\section*{Office hours: when can a sheath live on its own secondaries?}

\textbf{Student.} A capacitive discharge runs in the gamma mode when its ions come from avalanches in the sheath, started by electrons that ions knock out of the electrode. I have been told that this requires
\begin{equation}
A p s\,E_2\!\left(\frac{1}{2}\,\frac{B p s}{V}\right)\;\ge\;\ln\!\left(1+\frac1\gamma\right),
\qquad
E_2(z)=\int_1^\infty \frac{e^{-zt}}{t^2}\,dt .
\label{eq:claim}
\end{equation}
The sheath swings through a whole radio-frequency period, yet no time appears here. I don't believe it.

\textbf{Lecturer.} Then let us build the smallest sheath that still swings: one with two phases. First the symbols. The gas pressure is $p$, and $s$ is the largest sheath width. $V>0$ is the magnitude of the sheath voltage at that width, and $\gamma$ is the number of electrons released per arriving ion. The ionisation coefficient is $\alpha=Ap\,e^{-Bp/E}$, with $E$ the magnitude of the local field.

\textbf{Student.} And the premises?

\textbf{Lecturer.} The ion density $n$ in the sheath is uniform and constant in time, and the electron charge there is neglected. The field vanishes at the sheath edge. An avalanche crosses the sheath so quickly that the width is frozen during the crossing. Every ion that reaches the electrode was created in the sheath, and for now every ion created there reaches the electrode.

\subsection*{One frozen sheath}

\textbf{Student.} Why is there a factor $1/2$ in front of $Bps/V$? The mean field is $V/s$.

\textbf{Lecturer.} Let $y$ be the distance from the sheath edge towards the electrode. Gauss's law gives $E=en y/\varepsilon_0$, and integration over the full width gives $V=en s^2/(2\varepsilon_0)$. Eliminating $n$,
\begin{equation}
E(y)=2\,\frac{V}{s^2}\,y .
\end{equation}
At the electrode the field is twice the mean field $V/s$. Now let the sheath have the instantaneous width $ws$, with $0\le w\le1$. The density is unchanged, so the slope of the field is unchanged too, and the voltage is $Vw^2$. With $u=y/s$ and
\begin{equation}
K=Aps,\qquad b=\frac{1}{2}\,\frac{Bps}{V},
\end{equation}
the integrated ionisation coefficient is
\begin{equation}
G(w)=\int_0^{ws}\alpha\,dy
=K\int_0^w e^{-b/u}\,du
=K\,w\,E_2\!\left(\frac bw\right).
\label{eq:G}
\end{equation}
The last step is the substitution $u=w/t$.

\textbf{Student.} How many ions does one secondary electron make?

\textbf{Lecturer.} The electron number grows by $dN=\alpha N\,d\ell$ along the path $\ell$, from $N=1$ at the electrode to $M=e^{G}$ at the sheath edge. Each added electron leaves one positive ion behind, so the yield is $M(w)-1$ ions.

\subsection*{The two-phase sheath}

\textbf{Student.} Now make it swing.

\textbf{Lecturer.} In phase one the sheath is fully expanded, $w=1$. In phase two it has collapsed, $w=0$. A fraction $f$ of the ions arrives during phase one, with $0<f\le1$. If the ion flux is constant in time, $f$ is also the fraction of the period spent expanded. Write $M_s=M(1)=e^{KE_2(b)}$. In the collapsed phase $G=0$ and $M=1$, so an electron released then makes no ions in the sheath. The number of new ions per ion lost is
\begin{equation}
R=\gamma\left[f(M_s-1)+(1-f)\cdot 0\right]=\gamma f(M_s-1).
\label{eq:R}
\end{equation}
A periodic steady state needs $R=1$. Solving for the exponent,
\begin{equation}
K\,E_2(b)=\ln\!\left(1+\frac1{f\gamma}\right).
\label{eq:two}
\end{equation}

\textbf{Student.} That is an equality, and it contains $f$. Your inequality contains neither.

\textbf{Lecturer.} Solve the same balance for $f$ instead:
\begin{equation}
f=\frac{1}{\gamma\,(M_s-1)} .
\label{eq:f}
\end{equation}
This is an admissible fraction when $f\le1$, which means $M_s\ge1+1/\gamma$. Take the logarithm and you have (\ref{eq:claim}). So in the two-phase model the inequality says precisely that some division of the arrivals between the two phases can sustain the sheath. Equality belongs to $f=1$, where every ion arrives while the sheath is expanded.

\subsection*{Numbers}

\textbf{Student.} Give me a reactor.

\textbf{Lecturer.} Take a model deposition reactor with a molecular process gas at 10 Torr and oxidised aluminium electrodes. The gas enters through the assumed coefficients $A=15$ cm$^{-1}$\,Torr$^{-1}$ and $B=350$ V\,cm$^{-1}$\,Torr$^{-1}$. The electrode enters through the assumed yield $\gamma=0.1$. The largest sheath width is assumed to be $s=0.4$ mm. The voltages that follow belong to this model, not to a particular gas or oxide.

Here $K=6$. For each $f$, equation (\ref{eq:two}) fixes $b$, and then $V=Bps/(2b)$:

\begin{center}
\begin{tabular}{cccc}
$f$ & $\ln[1+1/(f\gamma)]$ & $b$ & $V$ (V)\\ \hline
$1$ & 2.40 & 0.386 & 182\\
$1/2$ & 3.04 & 0.260 & 269\\
$1/4$ & 3.71 & 0.166 & 423
\end{tabular}
\end{center}

The first row is the bound (\ref{eq:claim}). The others lie above it, because a smaller $f$ raises the right side of (\ref{eq:two}), and $E_2$ decreases with $b$.

\textbf{Student.} Suppose I had used the mean field after all.

\textbf{Lecturer.} Then the exponent would be $K e^{-Bps/V}$, and setting it equal to $\ln(1+1/\gamma)$ would give 153 V. For this model that is below the bound of 182 V. You would declare a sheath self-sustaining at a voltage where the linear field makes too few ions.

\textbf{Student.} Can I rescue any thin sheath by raising the voltage?

\textbf{Lecturer.} No. For $b>0$ we have $E_2(b)<E_2(0)=1$, so at finite voltage the exponent stays below $K$. Condition (\ref{eq:claim}) therefore demands
\begin{equation}
s>\frac{\ln(1+1/\gamma)}{Ap},
\end{equation}
which is 0.160 mm here. A thinner sheath fails at every finite voltage, within the assumed ionisation law.

\subsection*{Comparison with the general statement}

\textbf{Student.} Two phases are a caricature. My sheath edge moves smoothly.

\textbf{Lecturer.} Let its width be any function $w(\theta)$ of the phase $\theta$, with maximum 1. Let $\rho(\theta)\,d\theta$ be the fraction of ions arriving in $d\theta$, so that $\int_0^{2\pi}\rho\,d\theta=1$. The balance becomes
\begin{equation}
1=\gamma\int_0^{2\pi}\rho(\theta)\,\bigl[M(w(\theta))-1\bigr]\,d\theta .
\label{eq:general}
\end{equation}
From (\ref{eq:G}), $dG/dw=Ke^{-b/w}>0$. The yield is therefore largest at full expansion, and the integral is at most $M_s-1$. Hence $1\le\gamma(M_s-1)$, which is (\ref{eq:claim}) again.

\textbf{Student.} So time has dropped out because you replaced an average by its largest value.

\textbf{Lecturer.} Yes, and that is why the condition is necessary. The two-phase model even keeps track of what was given away. Define
\begin{equation}
f_{\rm eff}=\frac{\int_0^{2\pi}\rho\,[M(w(\theta))-1]\,d\theta}{M_s-1}\le1 .
\end{equation}
Then (\ref{eq:general}) reads $1=\gamma f_{\rm eff}(M_s-1)$. Every waveform obeys the two-phase law, with $f_{\rm eff}$ in place of $f$.

\textbf{Student.} If the inequality holds, does my smooth sheath sustain itself?

\textbf{Lecturer.} Not necessarily. Take a sinusoidal edge, $w=\sin^2(\theta/2)$, and a constant ion flux, $\rho=1/(2\pi)$. The two halves of the period contribute equally, so the number of new ions per ion lost is
\begin{equation}
R_{\sin}=\frac{\gamma}{\pi}\int_0^{\pi}
\left\{\exp\!\left[K\sin^2\!\tfrac\theta2\;
E_2\!\left(\frac{b}{\sin^2(\theta/2)}\right)\right]-1\right\}d\theta .
\end{equation}
Keep $s$ fixed and use the voltage from the second row of the table, 269 V. The two-phase sheath with $f=1/2$ is then in balance. The sinusoidal one has $f_{\rm eff}=0.268$ and $R_{\sin}=0.536$. It satisfies (\ref{eq:claim}) and still loses more ions than it makes.

\textbf{Student.} And at a higher voltage?

\textbf{Lecturer.} At a chosen 500 V, equation (\ref{eq:f}) asks for a fraction of 0.199, while the sinusoidal motion supplies $f_{\rm eff}=0.257$. Now $R_{\sin}=1.29$, which exceeds 1. At fixed $s$, raising $V$ lowers $b$ and increases $G(w)$ for every $w>0$, so $R_{\sin}$ rises continuously. The balance $R_{\sin}=1$ therefore lies between 269 V and 500 V, above the bound of 182 V.

At the bound of 182 V the yield $M-1$ only touches $1/\gamma$, at full expansion, whereas at 269 V and 500 V it exceeds $1/\gamma$ during part of the period. The figure follows this yield through one period of the sinusoidal edge, with $K=6$ and $\gamma=0.1$ held fixed. Around the collapse all three curves fall far below $1/\gamma$, and with a constant ion flux those phases count in the average too.

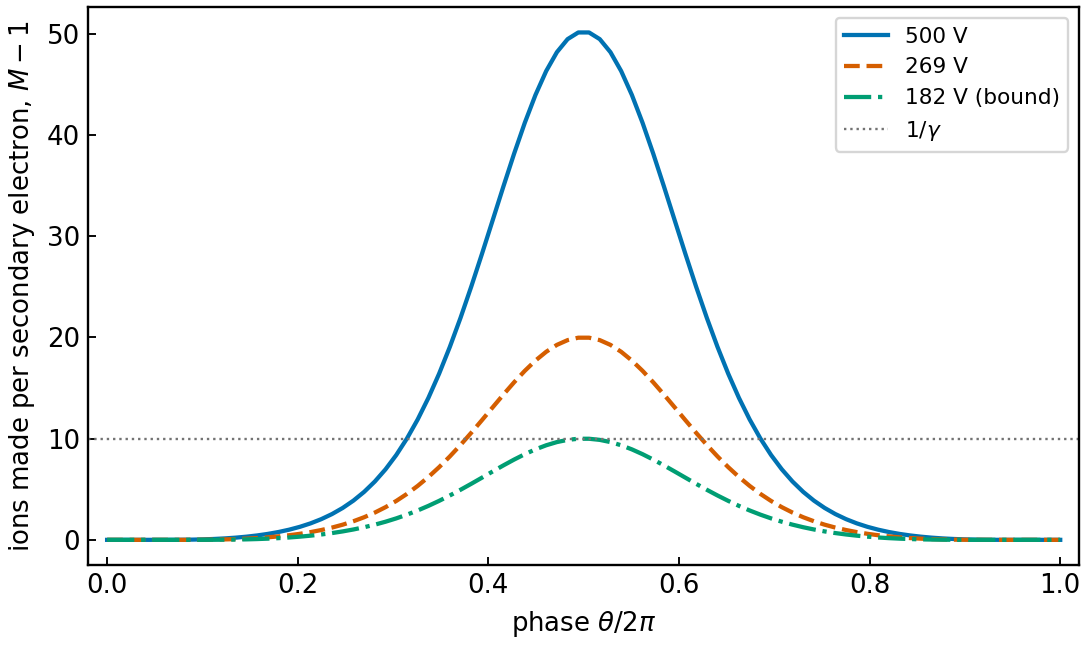

\subsection*{A last objection}

\textbf{Student.} A molecular gas can capture electrons, and some ions may never reach the electrode. You assumed both away.

\textbf{Lecturer.} Put them back. Let electrons attach with a coefficient $a\ge0$ and not detach again. Then $dN/d\ell=(\alpha-a)N$, so at each point $N$ is at most its value without attachment. The number of positive ions made is $P=\int\alpha N\,d\ell$, and it follows that $P\le M-1$. Let a fraction $\eta\le1$ of these ions reach the electrode, the same for all phases. The balance is
\begin{equation}
1=\gamma\eta\int_0^{2\pi}\rho(\theta)\,P(\theta)\,d\theta
\le\gamma\,(M_s-1).
\end{equation}

\textbf{Student.} Both losses make the balance harder, and the bound survives.

\textbf{Lecturer.} And you can now read (\ref{eq:claim}) without a clock. At full expansion, one secondary electron must make at least $1/\gamma$ ions. If it cannot do so then, it cannot do so at any other phase, and no average over the period can repair the deficit.